Deperturbed anharmonic constants and generalised VPT2 for a 2:1 resonance

1. Premises and conventions

I consider two non-degenerate normal modes r and s of a non-rotating molecule on one electronic surface, with ω_s near 2ω_r. I want the levels of second-order vibrational perturbation theory (VPT2) in a form that stays finite when 2ω_r − ω_s passes through zero.

Energies are divided by hc, so that they and the force constants are wavenumbers. Coordinates and momenta are dimensionless, with [q_r, p_r] = [q_s, p_s] = i. I take the kinetic energy to be that of the harmonic oscillators, without vibrational angular momentum terms:

H = H₀ + λV₃ + λ²V₄ + O(λ³),   (1)

H₀ = ω_r(p_r² + q_r²)/2 + ω_s(p_s² + q_s²)/2,

V₃ = φ_rrr q_r³/6 + φ_rrs q_r²q_s/2 + φ_rss q_r q_s²/2 + φ_sss q_s³/6,

V₄ = φ_rrrr q_r⁴/24 + φ_rrrs q_r³q_s/6 + φ_rrss q_r²q_s²/4 + φ_rsss q_r q_s³/6 + φ_ssss q_s⁴/24.

The force constants are derivatives of the potential at its minimum. The parameter λ counts orders: I treat expansions as formal power series in λ and set λ = 1 in the working formulas. I abbreviate φ = φ_rrs and assume

|Δ| ≤ ω_r/2, where Δ = 2ω_r − ω_s.   (2)

I write q_r = (a + a†)/√2 and q_s = (b + b†)/√2, and denote the harmonic states by |n,m⟩, with n quanta in r and m in s. The letters N and M stand for a†a + 1/2 and b†b + 1/2 and for their eigenvalues n + 1/2 and m + 1/2. Then H₀ = ω_r N + ω_s M.

An operator A that changes (n,m) by (j,k) obeys

[H₀, A] = ΩA, with Ω = jω_r + kω_s = (j + 2k)ω_r − kΔ.   (3)

These Ω will be my denominators, and I need them for |j| + |k| ≤ 4. I define the polyad number P = n + 2m. If A changes P, then |k| ≤ |j + 2k|. For |k| ≤ 1 this holds because j + 2k is a non-zero integer, and for |k| ≥ 2 because then |j| ≤ 2 ≤ |k|. With (2) it follows that

|Ω| ≥ |j + 2k|(ω_r − |Δ|) ≥ ω_r/2.

If A conserves P, then (j,k) is (0,0) or ±(2,−1). So ±Δ is the one denominator between different states that can become small.

2. The cubic potential sorted into channels

From [a, a†] = [b, b†] = 1 I obtain

q_r² = N + (a†² + a²)/2,

q_s³ = [b†³ + 3b†(M + 1/2)]/(2√2) + adjoint.

Inserting these and their counterparts with r and s exchanged gives V₃ = Σ_c (A_c + A_c†), a sum over eight channels c, each with its own (j,k). With g = φ/(4√2), four of them are

(2,−1): A = g a†²b, Ω = Δ,
(2,1): A = g a†²b†, Ω = 2ω_r + ω_s,
(0,1): A = b†[φN/2 + φ_sss(M + 1/2)/4]/√2, Ω = ω_s,
(0,3): A = φ_sss b†³/(12√2), Ω = 3ω_s.

The other four, (−1,2), (1,2), (1,0) and (3,0), follow by exchanging r and s.

For each channel I shall need the diagonal element

C_c = ⟨n,m|[A_c†, A_c]|n,m⟩ = ‖A_c|n,m⟩‖² − ‖A_c†|n,m⟩‖².

Using a†|n⟩ = √(n + 1)|n + 1⟩, a|n⟩ = √n|n − 1⟩ and the same rules for b, I find

C(2,−1) = g²[(n + 1)(n + 2)m − n(n − 1)(m + 1)]
= −(φ²/32)(N² − 4NM + 3/4),   (4)

C(2,1) = g²[(n + 1)(n + 2)(m + 1) − n(n − 1)m]
= (φ²/32)(N² + 4NM + 3/4),   (5)

C(0,1) = ½(m + 1)[φN/2 + φ_sss(m + 1)/4]² − ½m[φN/2 + φ_sss m/4]²
= φ²N²/8 + φφ_sss NM/4 + φ_sss²(12M² + 1)/128,   (6)

C(0,3) = (φ_sss²/288)[(m + 1)(m + 2)(m + 3) − m(m − 1)(m − 2)]
= φ_sss²(12M² + 5)/384.   (7)

For the quartic potential I use ⟨q_r²⟩ = N and ⟨q_r⁴⟩ = N² + [(n + 1)(n + 2) + n(n − 1)]/4 = 3N²/2 + 3/8. Odd powers of a coordinate have no diagonal element, so

⟨V₄⟩ = φ_rrrr(N²/16 + 1/64) + φ_ssss(M²/16 + 1/64) + φ_rrss NM/4.   (8)

3. One transformation for both treatments

I split V₃ = V_keep + V_out, where V_keep is either zero or the resonant channel

V_res = g(a†²b + a²b†).

To remove V_out I define the anti-Hermitian generator

S = Σ_out (A_c − A_c†)/Ω_c.

By (3), [S, H₀] = −V_out. The transformation by exp(λS) is unitary and preserves the spectrum. Its commutator expansion is

exp(λS) H exp(−λS) = H₀ + λ(V₃ + [S, H₀]) + λ²(V₄ + [S, V₃] + ½[S, [S, H₀]]) + O(λ³)
= H₀ + λV_keep + λ²K + O(λ³),

with K = V₄ + ½[S, V_out] + [S, V_keep].

A product of two channel operators is diagonal when their changes of (n,m) cancel, which requires a channel operator and its own adjoint. Since S and V_keep share no channel, [S, V_keep] has no diagonal part. Each channel in ½[S, V_out] contributes ½[A − A†, A + A†]/Ω = −[A†, A]/Ω. Hence

K_diag = ⟨V₄⟩ − Σ_out C_c/Ω_c.   (9)

The commutator of two cubic forms in the coordinates and momenta is an even polynomial of degree at most four, and so is V₄. Every term of K therefore has j + k even and |j| + |k| ≤ 4. This excludes ±(2,−1), so every off-diagonal term of K changes P and has |Ω| ≥ ω_r/2. I remove these terms with a second generator, built like S and multiplied by λ², which alters the rest of the Hamiltonian first at order λ³. Through second order I am left with

H_eff = H₀ + λV_keep + λ²K_diag.   (10)

4. Ordinary VPT2

For Δ ≠ 0 I may choose V_keep = 0. Then (10) is diagonal. Equations (4) to (8) contain no terms linear in N or M, so its eigenvalues are

G(n,m) = G₀ + ω_r N + ω_s M + x_rr N² + x_ss M² + x_rs NM,   (11)

where G₀ collects the constants. Reading off the coefficients from (9), with the exchanged channels included, gives

x_rr = φ_rrrr/16 − 5φ_rrr²/(48ω_r) − (φ²/32)[4/ω_s + 1/(2ω_r + ω_s) − 1/(2ω_r − ω_s)],   (12)

x_ss = φ_ssss/16 − 5φ_sss²/(48ω_s) − (φ_rss²/32)[4/ω_r + 1/(2ω_s + ω_r) − 1/(2ω_s − ω_r)],   (13)

x_rs = φ_rrss/4 − φφ_sss/(4ω_s) − φ_rss φ_rrr/(4ω_r)
− (φ²/8)[1/(2ω_r + ω_s) + 1/(2ω_r − ω_s)]
− (φ_rss²/8)[1/(2ω_s + ω_r) + 1/(2ω_s − ω_r)].   (14)

The factor 5/48 is the sum of 3/32 from (6) and 1/96 from (7). Over common denominators the φ² terms of x_rr and x_rs are, respectively,

−φ²(8ω_r² − 3ω_s²)/[16ω_s(4ω_r² − ω_s²)] and −φ²ω_r/[2(4ω_r² − ω_s²)].

The φ² brackets in (12) and (14) are the partial fractions of these expressions, and each fraction belongs to one channel.

Subtracting G(0,0) from G(1,0), G(0,1) and G(2,0), I get the two fundamentals and the overtone T:

ν_r = ω_r + 2x_rr + x_rs/2,
ν_s = ω_s + 2x_ss + x_rs/2,
T = 2ω_r + 6x_rr + x_rs.   (15)

5. Deperturbed constants

Now I choose V_keep = V_res. The sum in (9) loses the channel (2,−1) and is otherwise the same. The diagonal part G*(n,m) of (10) thus has the form (11), with the fractions in 1/(2ω_r − ω_s) deleted. This defines the deperturbed constants:

x*_rr = x_rr − φ²/(32Δ),
x*_rs = x_rs + φ²/(8Δ),
x*_ss = x_ss,
G*₀ = G₀ − 3φ²/(128Δ).   (16)

The explicit terms cancel the poles of the unstarred constants, so the starred ones are finite at Δ = 0. I define ν*_r, ν*_s and T* by (15) with starred constants.

By (4), the part deleted from a level is

G − G* = (φ²/(32Δ))(N² − 4NM + 3/4) = (φ²/(32Δ))[n(n − 1) − 2m(2n + 1)].

It vanishes for the ground state. With the abbreviation W = φ/4, the parts deleted from the three transitions are

ν_r − ν*_r = (φ²/Δ)(2/32 − 1/16) = 0,
ν_s − ν*_s = −φ²/(16Δ) = W²/(ω_s − 2ω_r),
T − T* = (φ²/Δ)(6/32 − 1/8) = −W²/(ω_s − 2ω_r).   (17)

The cancellation in ν_r reflects that V_res annihilates both |0,0⟩ and |1,0⟩: neither has a quantum of s or two quanta of r to give up. The terms deleted from ν_s and T are equal and opposite.

6. Generalised VPT2

Generalised VPT2 (GVPT2) consists in diagonalising H_eff = G* + V_res. The coupling conserves P and has the elements

⟨n + 2, m − 1|V_res|n,m⟩ = (φ/(4√2))√[(n + 1)(n + 2)m]

and their transposes, so H_eff separates into finite blocks. The blocks P = 0 and P = 1 hold one state each, which leaves the ground state and ν_r unchanged. The block P = 2 holds |0,1⟩ and |2,0⟩, and their coupling is φ√2/(4√2) = W. Measured from the ground state, its eigenvalues E satisfy

(ν*_s − E)(T* − E) − W² = 0.

With the deperturbed gap

D = ν*_s − T* = −Δ + 2x_ss − 6x*_rr − x*_rs/2,

the roots are

E± = (ν*_s + T*)/2 ± √(D²/4 + W²).   (18)

Each level moves away from the other by √(D²/4 + W²) − |D|/2. This is at most |W|, because the square root is at most |D|/2 + |W|. By (17) and (18), E₊ + E₋ = ν*_s + T* = ν_s + T, so the two treatments give the same sum.

To recover the deleted term I take D ≠ 0 and expand the root that tends to ν*_s as W → 0. The binomial series gives

E_s = ν*_s + (D/2)[√(1 + 4W²/D²) − 1]
= ν*_s + W²/D − W⁴/D³ + 2W⁶/D⁵ − …,   (19)

which converges for 2|W| < |D| and diverges for 2|W| > |D|. Now W is of order λ, and D = ω_s − 2ω_r + O(λ²). At fixed Δ ≠ 0, therefore,

W²/D = W²/(ω_s − 2ω_r) + O(λ⁴).

The first correction in (19) is the term deleted in (17). The diagonalisation restores it and continues it to all orders in W within H_eff. Had I put the unstarred ν_s and T on the diagonal, I would have counted it twice.

For the full Hamiltonian (1), the result (18) holds through order λ² over the whole range (2), including Δ = 0. The terms of order λ³ dropped from (10) contain no 1/Δ, because neither generator does.

Finally I write the upper eigenvector of the block as cos θ|0,1⟩ + sin θ|2,0⟩. The eigenvalue equation gives cos 2θ = D/√(D² + 4W²), so the weight of the fundamental in the upper level is

cos²θ = ½[1 + D/√(D² + 4W²)].   (20)

If I assume that the transformed dipole or polarisability operator connects the ground state to |0,1⟩ and not to |2,0⟩, the upper and lower bands share the squared transition moment in the proportion cos²θ : sin²θ. Equal sharing occurs at D = 0, where the deperturbed levels coincide.

7. Illustration: ν₁ and 2ν₂ in a model of the H₂O kind

I take s to be the symmetric stretch (mode 1) and r the bend (mode 2), and leave the antisymmetric stretch out of the model. All parameters are assumed round values, so the results belong to the model and not to real water. In cm⁻¹ they are

ω₂ = 1650,
φ₁₁₁ = −1800, φ₁₁₂ = 100, φ₁₂₂ = 300, φ₂₂₂ = −300,
φ₁₁₁₁ = 750, φ₁₁₂₂ = −300, φ₂₂₂₂ = −50.

The remaining quartic constants do not enter (8). The coupling is W = φ₁₂₂/4 = 75 cm⁻¹. I start from an assumed ω₁ = 3800 cm⁻¹ (case A) and lower it to the assumed values 3400 cm⁻¹ (B) and 3320 cm⁻¹ (C) to approach the resonance. All three satisfy (2). Equations (12) to (20) give the following values, in cm⁻¹ except for the weight.

Quantity | A | B | C
Δ | -500 | -100 | -20
x₁₁ | -42.7 | -53.1 | -55.5
x₂₂ | -17.8 | -40.7 | -153.2
x*₂₂ | -12.2 | -12.5 | -12.6
x₁₂ | -14.4 | 79.7 | 530.6
x*₁₂ | -36.9 | -32.8 | -31.9
ν₂ = ν*₂ | 1607.2 | 1608.5 | 1608.8
ν₁, VPT2 | 3707.5 | 3333.6 | 3474.3
T (2ν₂), VPT2 | 3178.9 | 3135.7 | 2911.1
ν*₁ | 3696.2 | 3277.3 | 3193.0
T* | 3190.2 | 3192.0 | 3192.4
D | 506.1 | 85.4 | 0.6
E₊, GVPT2 | 3707.1 | 3321.0 | 3267.7
E₋, GVPT2 | 3179.3 | 3148.4 | 3117.7
cos²θ | 0.979 | 0.747 | 0.502

In case A, 2|W| < D and the series (19) converges. The term deleted from ν₁ is 11.25 cm⁻¹, and the diagonalisation puts back 10.88 cm⁻¹. In cases B and C, 2|W| > |D|, so the series diverges and I need the closed form (18).

From A to C, x₁₂ changes by 545 cm⁻¹, while x*₁₂ changes by 5.0 cm⁻¹. In case C ordinary VPT2 raises ν₁ above ν*₁ by 281 cm⁻¹, more than three times the bound |W| obeyed by (18). GVPT2 raises it by 74.7 cm⁻¹ and gives two levels 150.0 cm⁻¹ apart, each a nearly equal mixture of the stretch fundamental and the bend overtone.

The diagonalisation (18) replaces the pole terms (17) by a bounded shift, and to show this I plot the two levels against ω₁, from just below case C to case A at the right edge, with ω₂ = 1650 cm⁻¹ and the force constants held fixed. Near case A the two treatments almost agree, but the VPT2 values ν₁ and T diverge in opposite directions as ω₁ falls towards 2ω₂ = 3300 cm⁻¹. The GVPT2 levels stay within |W| = 75 cm⁻¹ of the deperturbed ones and are 2|W| apart where ν*₁ and T* cross, close to case C.

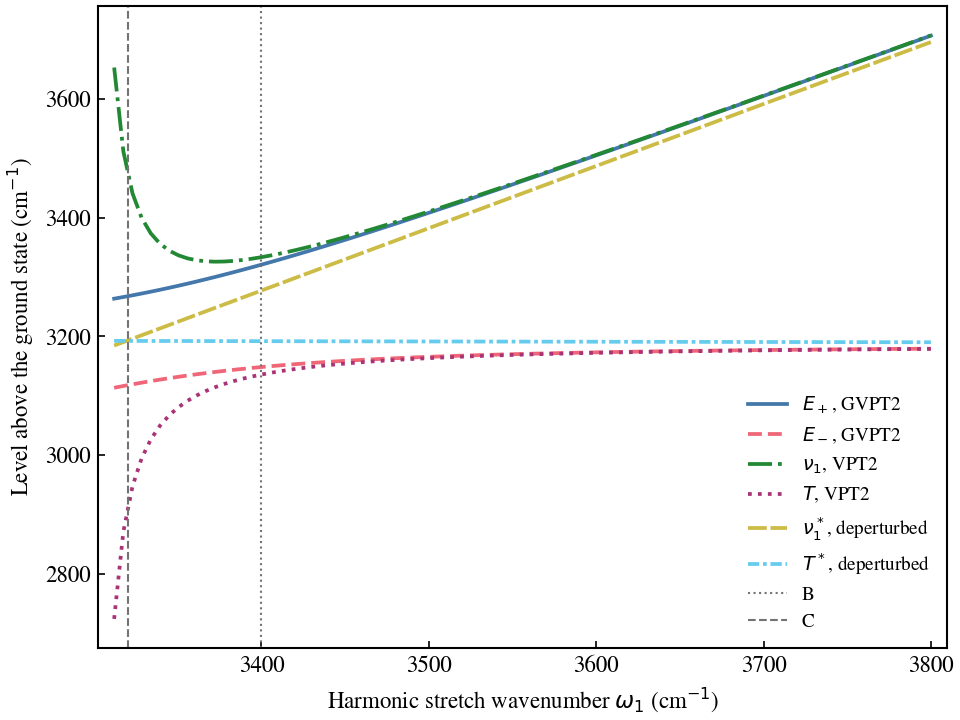

